\section*{Coherent spinodal of a germanium--tin layer: solution}

\subsection*{Premises and conventions}

A homogeneous solid layer Ge$_{1-x}$Sn$_x$ has tin fraction $0<x<1$ and temperature $T>0$. Its stability is tested against small composition modulations that keep the lattice coherent. The premises are as follows.

\begin{enumerate}
\item The alloy is a regular solution on one crystal lattice. Its stress-free free energy per atom is
\begin{equation}
\begin{aligned}
f(x)={}&(1-x)g_{\mathrm{Ge}}+x\,g_{\mathrm{Sn}}+Wx(1-x)\\
&+kT\left[x\ln x+(1-x)\ln(1-x)\right].
\end{aligned}
\label{eq:f}
\end{equation}
Here $g_{\mathrm{Ge}}$ and $g_{\mathrm{Sn}}$ are the free energies per atom of the pure elements on that lattice. The interaction energy $W$ is independent of $x$ and $T$, and $W>0$ favours separation.
\item The composition varies along the layer normal $z$ alone: the local tin fraction is $x+\delta(z)$. Tin is conserved, so $\langle\delta\rangle=0$, where the brackets denote the average over all atoms.
\item The stress-free lattice parameter is linear in composition,
\begin{equation}
a(x+\delta)=a(x)\,(1+\eta\delta),
\label{eq:a}
\end{equation}
which defines the misfit coefficient $\eta$.
\item The crystal is cubic, with its cube axes along $x_1$, $x_2$ and $z$. Linear elasticity holds, and the stiffnesses $C_{11}$, $C_{12}$ and the atomic volume $v$ are constants.
\item The layer is coherent and flat: all atomic planes share the same in-plane lattice parameter. The top surface is free of traction.
\item Energy terms that depend on the composition gradient are left out.
\end{enumerate}

\subsection*{(a) Curvature of the chemical free energy}

The first derivative of \eqref{eq:f} is
\begin{equation}
f'(x)=g_{\mathrm{Sn}}-g_{\mathrm{Ge}}+W(1-2x)+kT\ln\frac{x}{1-x}.
\end{equation}
Since $\mathrm{d}\ln[x/(1-x)]/\mathrm{d}x=1/x+1/(1-x)=1/[x(1-x)]$, the second derivative is
\begin{equation}
f''(x)=\frac{kT}{x(1-x)}-2{W}.
\label{eq:fpp}
\end{equation}
The reference energies of the pure elements have dropped out because they enter linearly.

\subsection*{(b) Elastic energy of one atomic plane}

Let $\varepsilon$ be the elastic in-plane strain of a plane, equal along $x_1$ and $x_2$, and let $\varepsilon_{zz}$ be its elastic normal strain. The shear strains vanish. Mechanical equilibrium requires $\mathrm{d}\sigma_{zz}/\mathrm{d}z=0$, and $\sigma_{zz}=0$ at the free surface, so $\sigma_{zz}=0$ throughout the layer:
\begin{equation}
C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0
\quad\Longrightarrow\quad
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\end{equation}
The in-plane stress follows as
\begin{equation}
\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=Y\varepsilon,
\qquad
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:Y}
\end{equation}
This $Y$ is the biaxial modulus. Two in-plane directions contribute $\tfrac12\sigma\varepsilon$ each to the energy density, and the normal direction contributes nothing because $\sigma_{zz}=0$. The elastic energy per atom is therefore
\begin{equation}
u=v\left(\tfrac12\sigma\varepsilon+\tfrac12\sigma\varepsilon\right)=Yv\,\varepsilon^2 .
\label{eq:u}
\end{equation}

\subsection*{(c) Elastic cost of a modulation}

Measure strains from the stress-free lattice of the mean composition $x$. Coherency gives every plane the same total in-plane strain $e$. By \eqref{eq:a} a plane with composition $x+\delta$ would be stress-free at the strain $\eta\delta$, so its elastic strain is $\varepsilon=e-\eta\delta$. Averaging \eqref{eq:u} gives
\begin{equation}
\langle u\rangle=Yv\left(e^2-2e\eta\langle\delta\rangle+\eta^2\langle\delta^2\rangle\right)
=Yv\,e^2+\eta^2Yv\,\langle\delta^2\rangle ,
\label{eq:avg}
\end{equation}
because $\langle\delta\rangle=0$.

If a substrate fixes $e$, the first term is the same before and after the modulation. If the layer is free to expand in its plane, minimisation over $e$ gives $e=0$ in both states. In either case the modulation raises the elastic energy per atom by
\begin{equation}
\Delta u=\eta^2Yv\,\langle\delta^2\rangle .
\label{eq:du}
\end{equation}
A uniform misfit to the substrate therefore does not shift the stability limit in this model.

\subsection*{(d) Stability criterion}

Taylor expansion of the chemical part, with $\langle\delta\rangle=0$, and addition of \eqref{eq:du} give the total change per atom,
\begin{equation}
\Delta F=\tfrac12 S\,\langle\delta^2\rangle+R,
\qquad
S=f''(x)+2\eta^2Yv .
\label{eq:S}
\end{equation}
On a closed interval around $x$ inside $(0,1)$ the third derivative of $f$ is bounded. Hence there is a constant $\Lambda>0$ with $|R|\le \Lambda\,m\,\langle\delta^2\rangle$, where $m=\max|\delta|$. For $S\neq0$ and $m<|S|/(2\Lambda)$ the quadratic term outweighs $R$, so $\Delta F$ has the sign of $S$:

\begin{itemize}
\item $S>0$: every sufficiently small modulation raises the free energy, and the layer is stable against it.
\item $S<0$: every sufficiently small modulation lowers the free energy, and the layer is unstable.
\end{itemize}

The coherent spinodal is the boundary $S=0$. The factor of two in $S$ arises because \eqref{eq:du} is the full quadratic energy, whereas the chemical term carries $\tfrac12f''$.

\subsection*{(e) Spinodal temperature}

Inserting \eqref{eq:fpp} into \eqref{eq:S} gives
\begin{equation}
S(T)=\frac{kT}{x(1-x)}-2\left(W-\eta^2Yv\right).
\label{eq:ST}
\end{equation}
This increases linearly with $T$ and vanishes at
\begin{equation}
\boxed{\;\Theta=\frac{2x(1-x)\left(W-\eta^2Yv\right)}{k}\;}
\label{eq:result}
\end{equation}
Two cases follow.

\begin{itemize}
\item If $W>\eta^2Yv$, then $\Theta>0$ is the coherent spinodal temperature $T_{\mathrm{coh}}$. The layer is unstable for $T<T_{\mathrm{coh}}$ and stable against small modulations for $T>T_{\mathrm{coh}}$.
\item If $W\le\eta^2Yv$, then $\Theta\le0$ and $S>0$ at every $T>0$. The layer has no coherent spinodal, and $\Theta$ is not a physical temperature.
\end{itemize}

Without the elastic term, that is, when each composition takes its own stress-free lattice parameter, the same criterion reads $f''=0$ and gives
\begin{equation}
T_0=\frac{2x(1-x)W}{k},
\qquad
T_0-\Theta=\frac{2x(1-x)\,\eta^2Yv}{k}.
\label{eq:shift}
\end{equation}
The shift contains $\eta^2$, so it has the same sign whether tin expands or contracts the lattice, and it does not depend on $W$. For $W>0$, a coherent spinodal exists if and only if
\begin{equation}
|\eta|<\eta_{\mathrm c}=\sqrt{\frac{W}{Yv}} .
\label{eq:etac}
\end{equation}

\subsection*{(f) Numerical illustration: laser-annealed Ge$_{0.85}$Sn$_{0.15}$}

A model layer with $x=0.15$ has been laser-annealed and has cooled to $T=300$ K as a homogeneous, coherent solid. The assumed parameters are $W=0.12$ eV per atom, $\eta=0.14$, $C_{11}=120$ GPa, $C_{12}=45$ GPa and $v=24$ \AA$^3$. The results below belong to this model.

Equation \eqref{eq:Y} gives $Y=131$ GPa, and the elastic coefficient is
\begin{equation}
\eta^2Yv=0.385\ \mathrm{eV}>W .
\end{equation}
The stress-free spinodal temperature and the elastic shift from \eqref{eq:shift} are
\begin{equation}
T_0=355\ \mathrm{K},
\qquad
T_0-\Theta=1140\ \mathrm{K},
\end{equation}
so that
\begin{equation}
\Theta=-785\ \mathrm{K}<0 .
\end{equation}
The second case of part (e) applies: the model layer has no coherent spinodal at any positive temperature.

At 300 K the chemical part of the curvature is $f''=-0.0372$ eV, which is negative, so the layer would be unstable if each composition could take its stress-free lattice parameter. With coherency the total is $S=0.733$ eV, which is positive, so small coherent modulations along the normal raise the free energy. With the other parameters unchanged, \eqref{eq:etac} gives $\eta_{\mathrm c}=0.0781$; the assumed $\eta$ exceeds this threshold.

The temperature $\Theta$ from \eqref{eq:result} is plotted against the misfit coefficient $\eta$ at fixed $x=0.15$ and $W=0.12$ eV, with the stiffnesses and atomic volume given above. It starts at the stress-free value $T_0$ for $\eta=0$, falls quadratically and crosses zero at $\eta_{\mathrm c}$. Only to the left of this crossing is $\Theta$ a coherent spinodal temperature; the assumed $\eta=0.14$ lies well to the right.

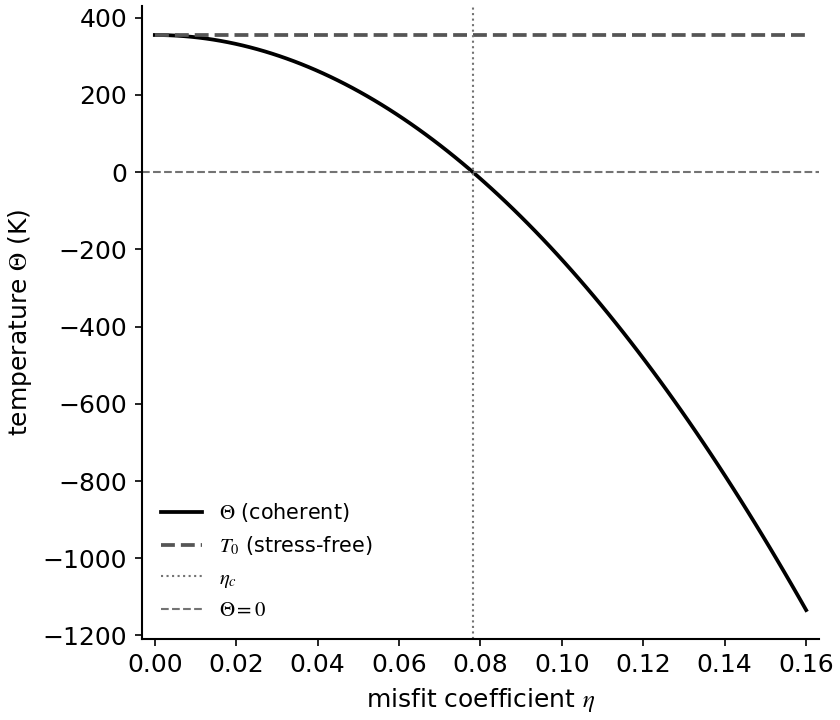

